# Response of the atom–molecule crossover in fluorine etching of silicon

## Question

A dilute afterglow carries F and F₂ in an inert carrier to a flat silicon surface, with gas and surface at $T_0$ = 250 K. I want the degree of dissociation at which atoms remove silicon as fast as molecules do, and the sign and size of its shift under each of these separate changes:

1. The fluorine density is halved by further dilution.
2. The gas is warmed to 300 K, with the surface kept at $T_0$.
3. The surface is warmed to 300 K, with the gas kept at $T_0$.
4. The atoms are heated to 500 K, with molecules and surface kept at $T_0$.
5. The atoms form SiF₂ in place of SiF₄.
6. The etched surface is the floor of a deep hole.

## Premises

Let $n_0$ be the density F₂ would have without dissociation, and $a$ the fraction dissociated. With index 1 for atoms and 2 for molecules,

$$n_1=2an_0,\qquad n_2=(1-a)n_0,\qquad m_2=2m_1 .$$

Each species arrives with a Maxwellian distribution at temperature $T_i$, and etching does not deplete the supply. The reaction probability $g_i$ is the fraction of incident particles consumed. A consumed molecule gives both its atoms to the product, and all fluorine consumed in channel $i$ leaves as $\mathrm{SiF}_{x_i}$. I exclude ions and surface recombination.

I take the two channels as additive, with $g_i$ independent of the fluxes and gas temperatures. The surface temperature $T_s$ enters through

$$g_i(T_s)=g_i(T_0)\exp\left[\frac{E_i}{k_B}\left(\frac1{T_0}-\frac1{T_s}\right)\right].$$

For a model surface I assume $g_1(T_0)$ = 10⁻³, $g_2(T_0)$ = 10⁻⁷, $E_1$ = 0.1 eV, $E_2$ = 0.3 eV and $x_1=x_2$ = 4. All numerical results below belong to this model. The operating point is $n_0$ = 10¹⁵ cm⁻³ and $a$ = 2 × 10⁻⁴, with $m_1$ = 19 amu.

## The crossover

Weighting the Maxwellian with the normal velocity $u$ gives the incident flux

$$\Gamma_i=n_i\sqrt{\frac{m_i}{2\pi k_BT_i}}\int_0^\infty u\,e^{-m_iu^2/2k_BT_i}\,du=n_i\sqrt{\frac{k_BT_i}{2\pi m_i}} .$$

Counting fluorine atoms, the numbers of silicon atoms removed per unit area and time are

$$R_1=\frac{g_1\Gamma_1}{x_1},\qquad R_2=\frac{2g_2\Gamma_2}{x_2}.$$

In their ratio, the two atoms released by dissociation cancel against the two atoms delivered by a molecule:

$$Q=\frac{R_1}{R_2}=\frac{a}{1-a}\,\frac{g_1}{g_2}\,\frac{x_2}{x_1}\sqrt{\frac{2T_1}{T_2}} .$$

This increases with $a$, so atoms lead above the value $a^*$ at which $Q=1$. In terms of the odds $b^*=a^*/(1-a^*)$,

$$b^*=\frac{g_2}{g_1}\,\frac{x_1}{x_2}\sqrt{\frac{T_2}{2T_1}} .$$

For one gas temperature and one product, atomic etching therefore exceeds molecular etching when

$$\boxed{a>a^*=\frac{g_2}{g_2+\sqrt2\,g_1}}$$

where $\sqrt2$ is the ratio of the thermal speeds.

My reference case has $a^*$ = 7.07 × 10⁻⁵. At the operating point, $R_1$ = 1.32 × 10¹² cm⁻² s⁻¹ and $R_2$ = 4.66 × 10¹¹ cm⁻² s⁻¹. Their ratio is $Q_0$ = 2.83, and the atoms' share of the total rate $R=R_1+R_2$ is $w=Q_0/(1+Q_0)$ = 0.739.

## A rule for the response

Suppose a change multiplies $R_1$ by $r_1$ and $R_2$ by $r_2$ at fixed $a$, with both factors independent of $a$. Then $Q$ is divided by $f=r_2/r_1$ and $b^*$ is multiplied by $f$. Marking the new values with primes,

$$\frac{a^{*\prime}}{a^*}=\frac{f}{1+(f-1)a^*},\qquad Q'=\frac{Q_0}{f},\qquad \frac{R'}{R}=wr_1+(1-w)r_2 .$$

The crossover rises if the change favours molecules, $f>1$, and falls if it favours atoms. When $|f-1|\,a^*\ll1$, it scales by $f$. Molecules take the lead at my operating point if $f>Q_0$.

## Predictions by reasoning

In each case I hold fixed whatever is not named, including $a$ and $n_0$.

**1. Dilution.** Both fluxes are proportional to $n_0$, so $r_1=r_2=1/2$. I predict an unmoved crossover and half the total rate.

**2. Warmer gas.** Both speeds grow as the square root of the common temperature, so $r_1=r_2$ = 1.10. The rate rises by this factor and the crossover again stays put.

**3. Warmer surface.** The channel with the larger activation energy gains more, and in my model that is the molecular one. The crossover must rise, with

$$f=\exp\left[\frac{E_2-E_1}{k_B}\left(\frac1{T_0}-\frac1{T_s}\right)\right],\qquad \frac{d\ln b^*}{dT_s}=\frac{E_2-E_1}{k_BT_s^2}.$$

The initial slope is 0.0371 K⁻¹. Over the full step the exponent is 1.55, so I expect a factor between 4 and 5. That exceeds $Q_0$, so the molecules should take the lead.

**4. Hotter atoms.** Doubling $T_1$ multiplies the atomic flux by $\sqrt2$ and leaves the molecular flux unchanged. Fewer atoms then suffice to match the molecules, and the crossover falls with $f=1/\sqrt2$.

**5. A different product.** With an assumed $x_1$ = 2 at unchanged $g_1$, each consumed atom removes twice as much silicon. Thus $r_1=2$, $r_2=1$, and the crossover falls with $f=1/2$.

**6. A deep hole.** I take a straight, collision-free hole whose walls reflect both species diffusely without consuming them. The floor is a single zone that re-emits unreacted particles uniformly with a cosine distribution, and $a$ describes the gas above the mouth. Let $K$ be the probability that a particle entering at one end reaches the other before returning. It is set by the geometry and is the same for both species and both directions; I assume $K$ = 0.01.

A particle striking the floor survives and strikes it again with probability $(1-g_i)(1-K)$. Summing over repeated visits gives the floor flux relative to $\Gamma_i$:

$$r_i=K\sum_{j=0}^\infty\left[(1-g_i)(1-K)\right]^j=\frac1{1+g_is},\qquad s=\frac{1-K}{K}.$$

The more reactive species is depleted more, so the crossover rises, with

$$f=\frac{1+g_1s}{1+g_2s}.$$

Since $g_1s$ = 0.0990 and $g_2s$ = 9.90 × 10⁻⁶, I expect a rise of about a tenth.

## Calculation

For each case I recompute both rates from the fluxes and solve $R_1=R_2$ for $a$. The last two columns refer to the operating point.

| Change | Predicted $f$ | Crossover | $a^{*\prime}/a^*$ | $Q'$ | $R'/R$ |
|---|---|---|---|---|---|
| None | 1 | 7.07 × 10⁻⁵ | 1 | 2.83 | 1 |
| 1. Dilution | 1 | 7.07 × 10⁻⁵ | 1.000 | 2.83 | 0.500 |
| 2. Warmer gas | 1 | 7.07 × 10⁻⁵ | 1.000 | 2.83 | 1.10 |
| 3. Warmer surface | 4.699 | 3.32 × 10⁻⁴ | 4.697 | 0.602 | 4.26 |
| 4. Hotter atoms | 0.7071 | 5.00 × 10⁻⁵ | 0.7071 | 4.00 | 1.31 |
| 5. SiF₂ from atoms | 1/2 | 3.54 × 10⁻⁵ | 0.5000 | 5.66 | 1.74 |
| 6. Hole floor | 1.099 | 7.77 × 10⁻⁵ | 1.099 | 2.57 | 0.933 |

In all six cases the crossover scales by the predicted $f$ to better than one part in a thousand. Molecules take the lead in case 3, and atoms keep it in the other five. Cases 3 and 4 both raise the total rate but move the crossover in opposite directions, so the sign of the rate change does not determine the sign of the shift.

## Changes that reverse the order

The channels become equal at my operating point when $f=Q_0$. For surface heating this happens at a temperature $T_\times$ given by

$$\frac1{T_\times}=\frac1{T_0}-\frac{k_B\ln Q_0}{E_2-E_1},$$

which is 282 K. Above it the molecules lead.

For the hole at $T_0$, the same condition gives

$$s_\times=\frac{Q_0-1}{g_1-Q_0g_2},\qquad K_\times=\frac1{1+s_\times},$$

so molecules lead on the floor when $K$ falls below 5.46 × 10⁻⁴.

As $K\to0$, $f$ tends to $g_1/g_2$, and the crossover odds tend to $1/\sqrt2$. Both reaction probabilities cancel, because $g_ir_i/K\to1$ and each species is consumed at the rate at which the hole transmits it. The crossover for the floor then approaches $\sqrt2-1$, a dissociated fraction of 0.414.

How does the crossover pass from its flat-surface value to this limit? The plot follows it against $K$ for $g_1$ = 10⁻³ and $g_2$ = 10⁻⁷, with one product and with gas and surface at $T_0$; atoms lead above the curve and molecules below it. As $K$ falls, the crossover barely moves until $K$ nears $g_1$, passes my operating point at $K_\times$ = 5.46 × 10⁻⁴, grows roughly as $1/K$, and levels off at $\sqrt2-1$ once $K$ is well below $g_2$.

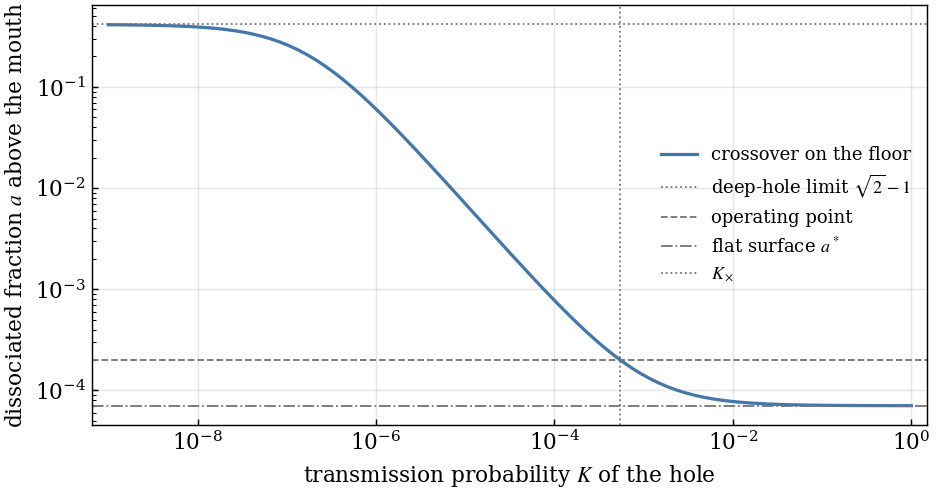

